Frequency law of a strained-beam resonant pressure gauge

A beam clamped at both ends is mounted on a pressure-loaded diaphragm, which imposes an axial strain e on it. The strain changes the frequency f of the lowest flexural mode. In the one-mode approximation

f = f₀ √(1 + γ e L²/h²), γ = 0.295,

where L is the length of the beam, h its thickness in the direction of vibration, and f₀ the frequency at e = 0. The derivation gives γ in closed form, fixes the small-strain sensitivity and finds the range of strain in which the unbuckled beam is stable.

1. Premises and conventions

(a) The beam is uniform, with width b, cross-section A = bh, density ρ and second moment of area I = bh³/12. The coordinate x runs from 0 to L along the beam, and z is measured from the mid-plane in the direction of the deflection w(x,t).

(b) Cross-sections stay plane and normal to the bent axis. Shear deformation and rotary inertia are left out.

(c) The side faces are free of stress, and axial stress produces no shear strain. Axial stress and axial strain are then related by Young's modulus E along the beam.

(d) The ends are clamped: w = 0 and w′ = 0 at x = 0 and x = L. A prime denotes a derivative with respect to the argument shown.

(e) The strain e is positive in tension and constant during a vibration period. The diaphragm fixes it, and the beam does not react back on the diaphragm. L, h, ρ and E are treated as independent of e.

(f) The amplitude is small, so the energy is kept to second order in w. Damping and the mass of any surrounding gas are left out.

2. Energy of the strained beam

Let u(x,t) be the axial displacement that accompanies the vibration, in addition to the imposed stretch. For small slopes the axial strain at height z is

ε = e + u′ + ½w′² − z w″.

The elastic energy per volume is ½Eε². In the integral over the cross-section the term linear in z vanishes, because z is measured from the mid-plane, and the integral of z² is I. The elastic energy is therefore

U = ½EA ∫ (e + u′ + ½w′²)² dx + ½EI ∫ w″² dx,

with integrals from 0 to L. No longitudinal vibration is excited independently, so u is driven by w′² and is of second order in w. Expanding the first square to second order in w gives

(e + u′ + ½w′²)² = e² + 2e u′ + e w′² + terms of fourth order.

The ends are held at the imposed strain, so u = 0 there and ∫u′dx = 0. With the axial force N = EAe,

U = constant + ½ ∫ (EI w″² + N w′²) dx.

The kinetic energy to the same order is T = ½ρA ∫ (∂w/∂t)² dx, since the axial velocity contributes in fourth order. Tension thus adds a positive energy to every deflected shape and stiffens the beam.

3. Reduction to one mode

Set w(x,t) = a(t) φ(s), with s = x/L − ½ running from −½ to ½. Each derivative with respect to x brings a factor 1/L. Define

K₀ = ∫φ² ds, K₁ = ∫φ′² ds, K₂ = ∫φ″² ds.

The energies become

T = ½ ρAL K₀ (da/dt)²,
U = constant + ½ (EI/L³)(K₂ + τK₁) a²,

with the dimensionless tension

τ = NL²/(EI) = 12 e L²/h².

The last form follows from N = Ebhe and I = bh³/12. The amplitude a obeys the equation of a harmonic oscillator, whose angular frequency ω = 2πf satisfies

ω² = [EI/(ρAL⁴)] (K₂ + τK₁)/K₀. (1)

The one-mode approximation consists in using for φ, at every strain, the fundamental shape of the unstrained beam.

4. The unstrained fundamental shape

At e = 0, Hamilton's principle gives ρA ∂²w/∂t² + EI ∂⁴w/∂x⁴ = 0. For a harmonic vibration the shape obeys φ″″ = λ⁴φ, with

λ⁴ = ρAω²L⁴/(EI).

The eigenvalue is positive, because the bending energy vanishes only if w″ = 0 everywhere, and the clamps then force w = 0. Since the problem is symmetric about s = 0, the modes can be chosen even or odd. Write κ = λ/2.

An even mode has the form φ = B₁ cosh λs + B₂ cos λs. The conditions φ(½) = φ′(½) = 0 read

B₁ cosh κ + B₂ cos κ = 0,
B₁ sinh κ − B₂ sin κ = 0.

A non-zero solution requires

G(κ) = cosh κ sin κ + sinh κ cos κ = 0. (2)

Here G(0) = 0 and G′ = 2 cosh κ cos κ. The function rises from zero up to κ = π/2 and then falls to −sinh π at κ = π. It has one zero in 0 < κ < π, and that zero lies between π/2 and π.

An odd mode, B₁ sinh λs + B₂ sin λs, requires in the same way

J(κ) = sinh κ cos κ − cosh κ sin κ = 0.

Here J(0) = 0 and J′ = −2 sinh κ sin κ, which is negative for 0 < κ < π. Hence J has no zero in 0 < κ ≤ π. The fundamental is therefore the even mode belonging to the first zero of (2), it is non-degenerate, and every higher mode has λ > 2π. Numerically,

κ = 2.3650, λ = 4.7300.

Since cos κ ≠ 0 at this root, the shape can be written, up to a constant factor, as

φ(s) = H(s) + Q(s), H = cosh λs / cosh κ, Q = −cos λs / cos κ. (3)

Condition (2) also states that tan κ = −tanh κ. Let t = tanh κ = 0.98250.

5. The three integrals

The two parts of φ satisfy H″ = λ²H and Q″ = −λ²Q. Their overlap follows from

2λ² ∫HQ ds = ∫(H″Q − HQ″) ds = [H′Q − HQ′].

The bracket denotes the difference between its values at s = ½ and s = −½. At both ends φ = φ′ = 0, so Q = −H and Q′ = −H′. Then H′Q − HQ′ = −H′H + HH′ = 0, and the overlap vanishes.

The squares are elementary integrals. With sinh λ = 2 sinh κ cosh κ and 1/cosh²κ = 1 − t²,

∫H² ds = (1 + sinh λ/λ)/(2 cosh²κ) = ½(1 − t²) + t/λ.

With sin λ = 2 sin κ cos κ, 1/cos²κ = 1 + t² and tan κ = −t,

∫Q² ds = (1 + sin λ/λ)/(2 cos²κ) = ½(1 + t²) − t/λ.

The sum of the two is

K₀ = 1.

For the slope integral, integrate by parts. The boundary term φφ′ vanishes at the clamps, and φ″ = λ²(H − Q), so

K₁ = −∫φφ″ ds = −λ² ∫(H + Q)(H − Q) ds = λ² ∫(Q² − H²) ds.

Inserting the two squares gives

K₁ = λ²(t² − 2t/λ) = λt(λt − 2) = 12.303.

For the curvature integral, integrate by parts twice. Again the clamps remove the boundary terms, and

K₂ = ∫φφ″″ ds = λ⁴K₀ = λ⁴.

6. The frequency law

At e = 0 equation (1) gives ω₀² = EIλ⁴/(ρAL⁴). Since I/A = h²/12,

f₀ = (λ²/2π)(h/L²) √(E/(12ρ)). (4)

Dividing (1) by its value at e = 0 gives f²/f₀² = 1 + τK₁/λ⁴. With τ = 12eL²/h²,

f = f₀ √(1 + γ e L²/h²), γ = 12K₁/λ⁴ = 12t(λt − 2)/λ³ = 0.2949. (5)

Young's modulus and density cancel from the ratio f/f₀. The reason is that the bending stiffness and the tension at given strain are both proportional to E, while the inertia is the same with and without strain.

Differentiation of (5) gives

(1/f₀) df/de = (γ/2)(L/h)² / √(1 + γeL²/h²).

At e = 0 the fractional sensitivity per unit strain is

S₀ = (γ/2)(L/h)² = 0.147 (L/h)². (6)

Solving (5) for the strain gives the relation that converts a frequency reading into strain:

e = [h²/(γL²)] (f²/f₀² − 1). (7)

7. What the one-mode step preserves

Rayleigh's principle states that the lowest ω² of the beam is the minimum of expression (1) over all shapes that satisfy the clamped conditions. The fixed shape (3) is one admissible shape. Law (5) therefore gives a value of ω² that is never below the lowest eigenvalue of the full beam equation, for either sign of e.

At e = 0 the two values coincide, because (3) is then the true fundamental shape. Their difference is non-negative and vanishes at e = 0, so it has a minimum there. The fundamental is non-degenerate, so its eigenvalue is a differentiable function of e at that point, and the derivative of the difference must vanish. Hence the sensitivity (6) is also that of the full beam equation under premises (a) to (f). The approximation enters through terms of second and higher order in eL²/h².

8. Stability under compression

For e < 0 the energy of a deflection may become negative. The slope w′ vanishes at both clamps, and its mean is zero because w(L) = w(0). It can therefore be continued periodically with period L, and Wirtinger's inequality applies:

∫w″² dx ≥ (2π/L)² ∫w′² dx.

The second-order elastic energy is then at least ½(4π²EI/L² + N)∫w′²dx. It is positive for every non-zero deflection if N > −4π²EI/L², which means

e > −(π²/3)(h/L)². (8)

At the limit the shape w ∝ 1 − cos(2πx/L) satisfies the inequality with equality and costs no energy, so the straight beam loses its stability there. At the same strain law (5) still gives f²/f₀² = 1 − γπ²/3 = 0.030, which is positive. The range of (5) under compression must therefore be taken from (8), and not from the zero of its square root.

9. The full beam equation as a check

With tension, Hamilton's principle gives

ρA ∂²w/∂t² + EI ∂⁴w/∂x⁴ − N ∂²w/∂x² = 0.

Let ξ = x/L and Ω = ωL²√(ρA/(EI)). A harmonic vibration then obeys w″″ − τw″ − Ω²w = 0. Its solutions are combinations of cosh pξ, sinh pξ, cos qξ and sin qξ, with

p² − q² = τ, pq = Ω.

The clamp at ξ = 0 leaves

w = D₁(cosh pξ − cos qξ) + D₂(sinh pξ/p − sin qξ/q).

The conditions w(1) = w′(1) = 0 have a non-zero solution when their determinant vanishes:

(cosh p − cos q)² − (sinh p/p − sin q/q)(p sinh p + q sin q) = 0.

Using cosh²p − sinh²p = 1 and cos²q + sin²q = 1, and multiplying by pq, one obtains

2pq(1 − cosh p cos q) + τ sinh p sin q = 0. (9)

For given τ this is an equation for q, with p = √(q² + τ). The frequency follows as f = f₀Ω/λ².

For e > 0 tension does not lower any eigenvalue, by the min-max principle. Section 4 showed that all modes above the fundamental have Ω > 4π² at e = 0. A root of (9) with Ω < 4π² and e > 0 is therefore the fundamental.

The curve of the full beam equation bends away below the straight line of law (5) as the tension grows, when f²/f₀² of the fundamental is plotted against eL²/h². The two touch at e = 0, and the full curve falls to zero at the stability limit (8), which is the left edge of the plot. In these scaled variables neither curve depends on L, h or the material.

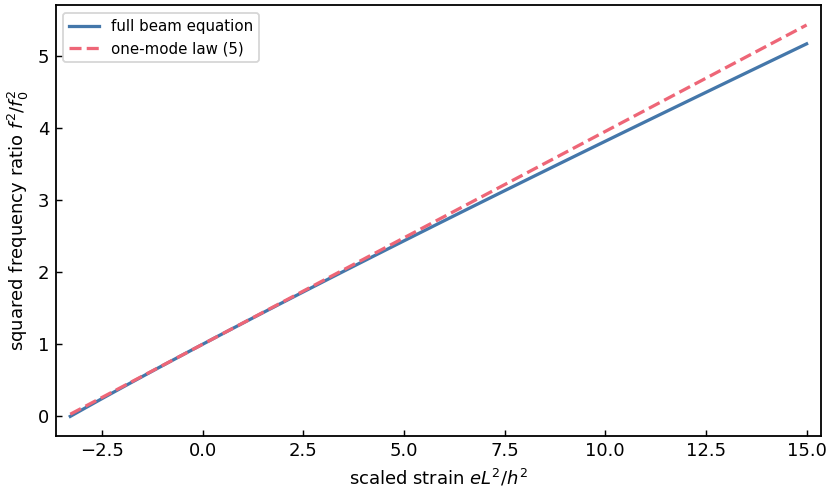

10. Illustration: a quartz beam in a depth gauge

Consider a model gauge with an α-quartz beam of length L = 2 mm and thickness h = 0.05 mm in an evacuated cavity. The beam lies along the crystal's c axis, which is direction 3.

Under stress σ₃ alone, the threefold axis makes the lateral strains equal, ε₁ = ε₂, and the shear strains vanish. The condition σ₁ = 0 then reads (C₁₁ + C₁₂)ε₁ + C₁₃ε₃ = 0. Inserting ε₁ into σ₃ = 2C₁₃ε₁ + C₃₃ε₃ gives

E = C₃₃ − 2C₁₃²/(C₁₁ + C₁₂).

Such a stress preserves the threefold axis and the twofold axes perpendicular to it. Together they forbid a polarisation vector, so no linear piezoelectric term enters E.

The compiled values at 298 K (Mingyu Xie 2023) are C₁₁ = 86.79 GPa, C₁₂ = 6.986 GPa, C₁₃ = 11.75 GPa and C₃₃ = 105.49 GPa. They give E = 102.5 GPa.

The density follows from the hexagonal cell volume (√3/2)a²c, with compiled values a = 4.9137 Å and c = 5.4047 Å at the same temperature (John P. Sutter 2016). With an assumed content of 3 SiO₂ units per cell and atomic masses of 28.085 amu for Si and 15.999 amu for O, ρ = 2649 kg/m³. Equation (4) then gives

f₀ = 79.951 kHz.

The gauge is at a depth d = 100 m in a model liquid of assumed density 1000 kg/m³, with gravitational acceleration 9.81 m/s². The pressure on the liquid surface is assumed to be zero. Since the cavity is evacuated, the pressure difference across the diaphragm is then the liquid density times gravitational acceleration times depth, 0.981 MPa. The diaphragm is assumed to strain the beam in proportion to this pressure, by 100 ppm/MPa, with no strain at zero depth. Hence e = 98.1 ppm.

The results for this model gauge are:

Sensitivity S₀ from (6): 236 per unit strain
Frequency at depth from (5): 81.781 kHz
Frequency shift from (5): 1830 Hz
Shift from the linear term S₀e alone: 1851 Hz
Frequency shift from the full equation (9): 1828 Hz

The linear term overestimates the shift because the square root in (5) is concave. The one-mode frequency lies 2.1 Hz above that of the full beam equation, on the side required by Rayleigh's principle. If the frequency from (9) is taken as the reading and converted with (7), the inferred depth is 0.11 m too small.